# Band-gap drop and base doping from the gain slope of a graded SiGe transistor

## Question

I have an n-p-n SiGe heterojunction bipolar transistor. Its Ge content rises linearly from 0 at the emitter-side edge of the neutral base to 20 percent at the collector-side edge. A silicon control transistor has the same base doping, the same neutral base width and the same emitter junction capacitance, but no Ge.

For both I have the slope of the current gain $\beta=J_C/J_B$ against base-emitter voltage at fixed collector-base voltage,

$$S=-\frac{d\ln\beta}{dV_{BE}} .$$

The readings below are made up for this exercise and rounded as data are. The errors are independent standard errors. Those of the capacitance and the width are calibration errors shared by both transistors.

| Quantity | Reading | Error |
|---|---|---|
| neutral base width $W_B$ | 25 nm | 1 nm |
| emitter depletion capacitance per area $C_{jE}$ | 0.0100 F/m² | 0.0002 F/m² |
| control, slope $S_0$ at 300 K | 0.50 V⁻¹ | 0.02 V⁻¹ |
| SiGe, slope $S_G$ at 300 K | 2.90 V⁻¹ | 0.06 V⁻¹ |
| SiGe, slope $S_c$ at 200 K | 4.3 V⁻¹ | 0.1 V⁻¹ |

For the cold reading, $V_{BE}$ was reset so that $C_{jE}$ had the same value as at 300 K.

How large are the band-gap drop $\Delta E$ across the base and the base doping $N_B$, and what is the collector ideality factor $n$? Does the cold reading agree? Could it have replaced the control transistor?

## Answer

The ratio of the two slopes at 300 K gives $\Delta E$, and the control slope then gives $N_B$. Both follow from the motion of the emitter-side depletion edge.

### Premises

- The base doping $N_B$ is uniform and fully ionised. Injection is low, and carriers obey Boltzmann statistics.
- Electrons do not recombine in the neutral base, and their density at its collector edge is zero.
- The electron diffusion coefficient $D$ and the effective densities of states are uniform within each base.
- The gap falls linearly with Ge content, and $\Delta E$ does not depend on temperature.
- The base current varies as $e^{qV_{BE}/kT}$, with a prefactor independent of $V_{BE}$.
- The neutral width is the same in the cold measurement, and the temperatures carry no error.

### Collector current of a graded base

Let $x$ run from the emitter-side edge, $x=0$, to the collector-side edge, $x=W_B$. With $a=\Delta E/kT$, the squared intrinsic density is

$$n_i^2(x)=n_{i0}^2\,e^{ax/W_B}.$$

The hole quasi-Fermi level is taken as flat. The electron current towards the collector is then

$$J_C=-qD\,\frac{n_i^2}{N_B}\,\frac{d}{dx}\!\left(\frac{N_B\,n}{n_i^2}\right),$$

where $n$ inside the bracket is the electron density. The bracket equals $e^{qV_{BE}/kT}$ at the emitter edge and zero at the collector edge. Since $J_C$ is the same at every $x$, dividing by $n_i^2$ and integrating gives

$$J_C=\frac{qD\,n_{i0}^2}{N_B}\,\frac{e^{qV_{BE}/kT}}{I(y)},\qquad I(y)=\int_y^{W_B}e^{-ax/W_B}\,dx .$$

Here $y$ is the position of the emitter-side edge. It is zero at the bias of the measurement, where

$$I(0)=W_B\,\frac{1-e^{-a}}{a}.$$

### The moving edge

Raising $V_{BE}$ by $dV$ removes a depletion charge $C_{jE}\,dV$ per area from the base side. This charge consists of ionised acceptors of density $N_B$, so the edge retreats towards the emitter:

$$\frac{dy}{dV_{BE}}=-\frac{C_{jE}}{qN_B}.$$

At the edge the integrand of $I$ equals 1, so $dI/dy=-1$ there and $I$ grows at the rate $C_{jE}/(qN_B)$. Therefore

$$\frac{d\ln J_C}{dV_{BE}}=\frac{q}{kT}-\frac{C_{jE}}{qN_B\,I(0)} .$$

Defining the ideality factor $n$ by $d\ln J_C/dV_{BE}=q/(nkT)$, I get

$$\boxed{\;\frac1n=1-\frac{kT\,C_{jE}}{q^2N_BW_B}\,\frac{a}{1-e^{-a}}\;}$$

The base current has ideality 1, so the gain slope is

$$S=\frac{q}{kT}\left(1-\frac1n\right)=\frac{C_{jE}}{qN_BW_B}\,F(a),\qquad F(a)=\frac{a}{1-e^{-a}} .$$

This is positive, so the gain falls as $V_{BE}$ rises.

### Inverting the two slopes

For the control, $a\to0$ and $F\to1$. Hence

$$S_0=\frac{C_{jE}}{qN_BW_B},\qquad \frac{S_G}{S_0}=F(a).$$

Capacitance, doping and width have dropped out of the ratio. Because $1/F(a)=\int_0^1e^{-at}\,dt$ decreases with $a$, $F$ increases, and a ratio above 1 has one positive solution.

Your ratio is 5.80. Solving $a=(S_G/S_0)(1-e^{-a})$ gives $a=$ 5.782, and so

$$\Delta E=a\,kT$$

is 149.5 meV at 300 K. Divided by the Ge rise, this is 7.47 meV per percent of Ge.

The control slope gives the doping,

$$N_B=\frac{C_{jE}}{qW_BS_0},$$

which is 4.99 × 10¹⁸ cm⁻³. The edge moves by $C_{jE}/(qN_B)=W_BS_0$ per volt, or 12.5 nm/V.

The two transistors share this edge motion but respond differently. In the SiGe base the integral $I(0)$ equals $W_B/F(a)$, which is 4.31 nm instead of 25 nm. The same displacement is therefore a larger fraction of it.

The ideality factors at 300 K follow from $1/n=1-kTS/q$. They are 1.081 for the SiGe transistor and 1.013 for the control.

### How the errors carry through

The logarithmic derivative of $F$ is

$$\varepsilon(a)=\frac{d\ln F}{d\ln a}=1-\frac{a}{e^a-1}.$$

Differentiating the logarithms of the two inversion formulas gives

$$\frac{\delta(\Delta E)}{\Delta E}=\frac{1}{\varepsilon(a)}\left(\frac{\delta S_G}{S_G}-\frac{\delta S_0}{S_0}\right),$$

$$\frac{\delta N_B}{N_B}=\frac{\delta C_{jE}}{C_{jE}}-\frac{\delta W_B}{W_B}-\frac{\delta S_0}{S_0}.$$

Write $r_G$, $r_0$, $r_C$ and $r_W$ for the relative standard errors of $S_G$, $S_0$, $C_{jE}$ and $W_B$. For independent errors,

$$r_E=\frac{\sqrt{r_G^2+r_0^2}}{\varepsilon(a)},\qquad r_N=\sqrt{r_C^2+r_W^2+r_0^2}$$

are the relative errors of $\Delta E$ and $N_B$.

Here $\varepsilon(a)=$ 0.982. The results with their standard errors are:

| Parameter | Value | Standard error |
|---|---|---|
| $\Delta E$ | 149.5 meV | 6.9 meV |
| $N_B$ | 4.99 × 10¹⁸ cm⁻³ | 3.0 × 10¹⁷ cm⁻³ |

The control slope has the larger relative error of the two slopes, 4.0 percent against 2.1 percent. It therefore contributes most to the error of $\Delta E$.

The two errors are not independent, because $S_0$ enters both results with the same sign. Their correlation coefficient is

$$\rho=\frac{r_0^2}{\varepsilon(a)\,r_E\,r_N},$$

or 0.59. If the true control slope is higher than your reading, both $\Delta E$ and $N_B$ come out too high.

### The cold reading

Let $T_1$ and $T_2$ be the warm and cold temperatures. At equal $C_{jE}$, $N_B$ and $W_B$, the model predicts

$$S_c=S_0\,F(a_c),\qquad a_c=a\,\frac{T_1}{T_2}.$$

This gives 4.34 V⁻¹. For its error, insert $\delta a/a$ from above:

$$\frac{\delta S_c}{S_c}=k_c\,\frac{\delta S_G}{S_G}+(1-k_c)\,\frac{\delta S_0}{S_0},\qquad k_c=\frac{\varepsilon(a_c)}{\varepsilon(a)}.$$

With $k_c=$ 1.017, the control error almost cancels, and the standard error of the prediction is 0.091 V⁻¹. Your reading of 4.3 V⁻¹ differs from the prediction by less than the combined standard error, so it agrees with the model.

Cooling acts differently on the gain slope and on the ideality factor. The gain slope grows because $F(a)$ grows with $a=\Delta E/kT$. For the ideality factor, substituting $kTa=\Delta E$ gives

$$1-\frac1n=\frac{C_{jE}\,\Delta E}{q^2N_BW_B}\,\frac{1}{1-e^{-\Delta E/kT}} .$$

At fixed capacitance this decreases on cooling, towards the first factor. With the fitted parameters, $1-1/n$ goes from 0.07497 at 300 K to 0.07475 at 200 K. The gain thus falls more steeply with voltage in the cold, while $n$ moves slightly closer to 1.

### Why the control is needed

Without the control, you would have to find $a$ from the two SiGe slopes:

$$\frac{S_c}{S_G}=\frac{T_1}{T_2}\,\frac{1-e^{-a}}{1-e^{-aT_1/T_2}} .$$

The logarithmic derivative of this ratio with respect to $a$ is

$$\varepsilon(a_c)-\varepsilon(a)=\frac{a}{e^a-1}-\frac{a_c}{e^{a_c}-1}.$$

It is positive, because $b/(e^b-1)=1/\int_0^1e^{bt}\,dt$ decreases with $b$ and $a_c>a$. The ratio therefore rises with $a$ towards its limit $T_1/T_2$, which is 1.50 here.

Your slopes give a ratio of 1.48 with a standard error of 0.046. One standard error upwards already passes the limit, so at that level the pair sets no upper bound on $\Delta E$.

Which values of $\Delta E$ would the two SiGe slopes allow on their own? The plot shows the model ratio $S_c/S_G$ against $\Delta E$ for 300 K and 200 K, at equal $C_{jE}$, $N_B$ and $W_B$, with horizontal lines for your measured ratio and one standard error either side. The curve crosses the lower line and the reading, but then flattens towards $T_1/T_2$ and never reaches the upper line.

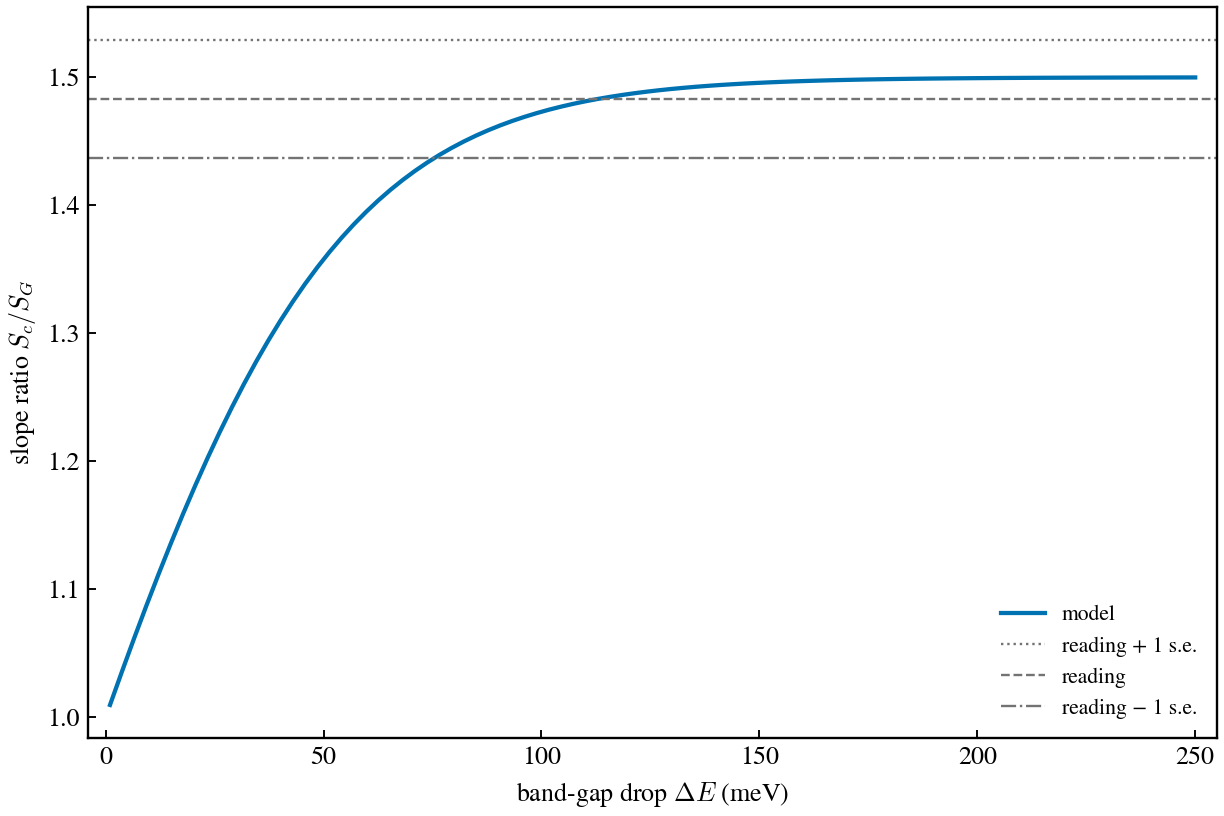

At the fitted $a$ the logarithmic derivative is 0.016. An error in the ratio is divided by this small number when it is carried to $a$. The two SiGe slopes thus test the temperature law and fix mainly the combination $C_{jE}\Delta E/(N_BW_B)$. The control slope separates $\Delta E$ from $N_B$.